Appendix: Waveform relaxation when partitions exchange rates as well as values

A.1 The result and the assumption examined

Waveform relaxation solves a circuit piece by piece over a whole time window 0 ≤ t ≤ T. In sweep k each piece is integrated with the waveforms of the other pieces taken from sweep k−1. Collect the node voltages in a vector x and write

  x_k' = f(x_k, x_{k−1}),  x_k(0) = x(0),    (1)

where a prime is a time derivative and x(t) is the solution of x' = f(x, x). Let |·| be the largest magnitude among the components of a vector, and let f obey

  |f(u, v) − f(p, q)| ≤ L |u − p| + K |v − q|    (2)

with constants L > 0 and K > 0. If the starting waveform has the correct initial value and an error of at most E₀ on the window, then after k sweeps the error is at most

  A_k = E₀ exp(LT) (KT)^k / k!.    (3)

The ratio A_{k+1}/A_k = KT/(k+1) tends to zero, so the bound converges superlinearly for every finite T.

The assumption examined here is that the old waveforms enter (1) through their values and not through their time derivatives. A capacitor connected between nodes of two different pieces violates it, because its current depends on the rate of change of both node voltages. Such a capacitor joins the input and the output of every inverter in the ring oscillator treated below.

A.2 Where the assumption enters

Let all capacitances be constant. The iteration then takes the form

  x_k' = f(x_k, x_{k−1}) + M x_{k−1}',    (4)

with a constant matrix M. Define γ as the largest row sum of the magnitudes of its elements, so that |Mv| ≤ γ|v|, and let 0 < γ < 1. The matrix 1 − M is then invertible, and x' = f(x, x) + M x' has a unique solution with the given initial value. All waveforms are taken as continuously differentiable.

Subtract the equation of the solution from (4). The error e_k = x_k − x obeys

  e_k' − M e_{k−1}' = f(x_k, x_{k−1}) − f(x, x).

Every waveform starts at x(0), so every error vanishes at t = 0. Integration from 0 to t and condition (2) give

  |e_k(t)| ≤ γ |e_{k−1}(t)| + ∫₀ᵗ [L |e_k(s)| + K |e_{k−1}(s)|] ds.    (5)

This is the place where the assumption acts. With γ = 0 the old error appears under an integral, and k nested integrations produce the factor T^k/k!. With γ > 0 part of the old error is passed on without integration, and that part acquires no factorial.

A.3 The bound without the assumption

Let p_{k−1}(t) be a continuous upper bound of |e_{k−1}(t)|. Inequality (5) then reads

  |e_k(t)| ≤ a(t) + L ∫₀ᵗ |e_k(s)| ds,  a(t) = γ p_{k−1}(t) + K ∫₀ᵗ p_{k−1}(s) ds.

Grönwall's inequality, valid for continuous a and L ≥ 0, yields

  |e_k(t)| ≤ a(t) + L ∫₀ᵗ exp(L(t−s)) a(s) ds.

Insert a(t). Integration by parts removes the double integral, and the right-hand side becomes

  p_k(t) = γ p_{k−1}(t) + P ∫₀ᵗ exp(L(t−s)) p_{k−1}(s) ds,  P = K + γL.    (6)

The exponential is removed by the substitution p_k(t) = exp(Lt) q_k(t), which gives

  q_k(t) = γ q_{k−1}(t) + P ∫₀ᵗ q_{k−1}(s) ds.

Because |e₀(t)| ≤ E₀ ≤ E₀ exp(Lt), the recursion may start from q₀ = E₀. Multiplication by γ and integration commute, so the binomial theorem applies to their sum. Integrating the constant 1 a total of j times gives t^j/j!. The resulting bound increases with t, and its value at t = T covers the whole window:

  B_k = E₀ exp(LT) Σ_{j=0..k} C(k, j) γ^(k−j) (PT)^j / j!,    (7)

where C(k, j) is the binomial coefficient. For γ = 0 the term j = k remains, with P = K, and (7) returns (3).

A.4 The first correction

Expand (7) to first order in γ at fixed L, K and T. Two terms contribute.

The term j = k contains P^k = (K + γL)^k. Its first-order part is kγL K^(k−1) T^k/k!. Divided by (KT)^k/k!, it is kγL/K.

The term j = k−1 is kγ (KT)^(k−1)/(k−1)! to this order. Divided by (KT)^k/k!, it is γk²/(KT).

Their sum is the relative first correction:

  B_k = A_k [1 + δ_k + terms of order γ²],  δ_k = γ k (k + LT) / (KT).    (8)

For k = 1 there are no higher terms. For larger k every coefficient in the expansion is positive, so B_k ≥ A_k (1 + δ_k).

The correction grows with the number of sweeps. It equals the uncorrected bound at the positive root of k(k + LT) = KT/γ,

  k* = ½ [ −LT + √( (LT)² + 4KT/γ ) ].    (9)

Below k* the first correction is smaller than A_k, and above k* it is larger.

Shortening the window does not remove the effect. Written as δ_k = γ(k²/(KT) + kL/K), the relative correction rises as T falls, because A_k contains the factor T^k, while the term with one direct transmission contains the factor T^(k−1).

A.5 The limit of many sweeps

The term j = 0 of (7) gives B_k ≥ E₀ exp(LT) γ^k. An upper estimate follows from C(k, j) ≤ k^j/j!. With z = kPT/γ,

  Σ_j z^j/(j!)² ≤ (Σ_j z^(j/2)/j!)² = exp(2√z),

and therefore

  γ^k ≤ B_k / (E₀ exp(LT)) ≤ γ^k exp(2√(kPT/γ)).    (10)

The k-th root of both outer expressions tends to γ. The bound still converges for γ < 1, but linearly, with the factor γ per sweep.

The iteration itself contains a quantity that behaves in this way. At t = 0 all waveforms agree, the difference of the two f terms vanishes, and

  e_k'(0) = M e_{k−1}'(0).    (11)

If the initial slope error is an eigenvector of M with eigenvalue γ, it falls by the factor γ in every sweep. For M = 0 it is zero after the first sweep.

A.6 The ring oscillator, one stage per piece

Consider a model ring of three identical inverters, with v_i the output voltage of stage i measured from the switching threshold and i counted modulo 3. Each node has a capacitance C_g to ground and a capacitance C_m to each of its two neighbours. Let C = C_g + 2C_m. Each stage has an output conductance G and a transconductance 2G. The input acts through a clipped function S(v), equal to v for |v| ≤ V_c and to ±V_c beyond. With τ = C/G and r = C_m/C, the node equation is

  τ v_i' = −v_i − 2S(v_{i−1}) + τ r (v_{i−1}' + v_{i+1}').    (12)

In the partition stage by stage, v_i is new and both neighbours are old. Comparison with (2) and (4) gives

  L = 1/τ,  K = 2/τ,  γ = 2r.

The window is one period. Insert v_i = V cos(ωt + 2πi/3) with V < V_c into (12). The two neighbour voltages add up to −v_i, and 2v_{i−1} = −v_i + V√3 sin(ωt + 2πi/3). The terms in v_i cancel, and the remaining sine terms require τω(1 + r) = √3. The period is

  T = 2πτ(1 + r)/√3.    (13)

Hence LT = 2π(1 + r)/√3 and KT = 2LT. The time constant τ drops out of δ_k.

Take an assumed τ = 10 ps and an assumed capacitance ratio r = 0.05. Then γ = 0.100, T = 38.1 ps, LT = 3.81 and KT = 7.62. The first correction reaches the size of the uncorrected bound at k* = 7.03.

A.7 An error followed through the sweeps

The bound adds magnitudes and ignores signs. The ring allows a comparison with an actual error. Let the starting waveforms have the same error on all three nodes,

  e₀(t) = σ t exp(−Lt),

with σ small enough that all voltages stay in the linear range of S. The error then remains equal on all nodes and obeys

  e_k' = −L e_k − K e_{k−1} + γ e_{k−1}'.

The steps that led from (4) to (7), now with equalities and with the signs retained, give

  e_k(t) = σ t exp(−Lt) Σ_{j=0..k} C(k, j) γ^(k−j) (−Pt)^j / (j+1)!.    (14)

Let ρ_k be the value of (14) at t = T divided by its value for γ = 0 at the same L, K and T. The terms j = k and j = k−1 give, to first order in γ,

  ρ_k = 1 + η_k,  η_k = −γ k (k + 1 − LT) / (KT).    (15)

The quadratic growth with k is the same as in δ_k, but for k + 1 > LT the sign is opposite. The inverter returns a changed input with reversed sign, while the capacitor passes it on with its own sign, so neighbouring terms in (14) partly cancel. In the bound the same terms add.

A.8 Size of the correction

The table compares both measures for the model ring. A_k/E₀ is the bound without the derivative term. B_k/A_k is the complete factor from (7), and ρ_k is the complete ratio from (14). The columns without coupling use the same L, K and T as those with coupling.

k | A_k/E₀ | δ_k | B_k/A_k | η_k | ρ_k
1 | 344 | 0.0631 | 1.06 | 0.0237 | 1.02
2 | 1310 | 0.153 | 1.16 | 0.0212 | 1.02
4 | 6330 | 0.410 | 1.47 | −0.0625 | 0.934
8 | 1.27 × 10⁴ | 1.24 | 3.08 | −0.545 | 0.539
16 | 277 | 4.16 | 33.2 | −2.77 | 0.0246

At four sweeps the first correction adds the fraction 0.410 to the bound. At eight sweeps it is larger than the bound it corrects, and the complete factor B_k/A_k is larger still than 1 + δ_k. The end-of-window error of A.7 moves the other way: at eight and at sixteen sweeps it is smaller with the coupling than without it.

The effect on a guaranteed sweep count follows from the two bounds. Set a tolerance of 0.001 for the error relative to E₀. Among the first 60 sweeps, the bound A_k exceeds this tolerance in 27 sweeps, and the bound B_k exceeds it in 37. The difference of 10 sweeps is the price of the derivative coupling in the guarantee for this model ring.

The plot below shows both bounds relative to E₀ against the sweep number k, for r = 0.05 and a window of one period; only integer k correspond to sweeps, and the curves join these values smoothly. Both bounds rise at first and then fall, but B_k falls more slowly and crosses the tolerance later. The gap between them widens with k.

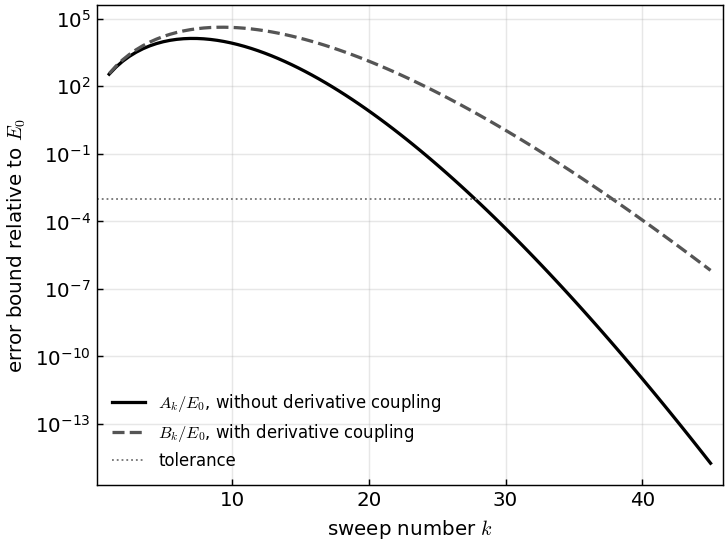

The initial slope shows the linear part directly. Each row of M has two elements equal to r, so an equal slope error on the three nodes is an eigenvector with eigenvalue 2r = γ. By (11) that slope error is multiplied by 0.100 in every sweep, whatever the length of the window.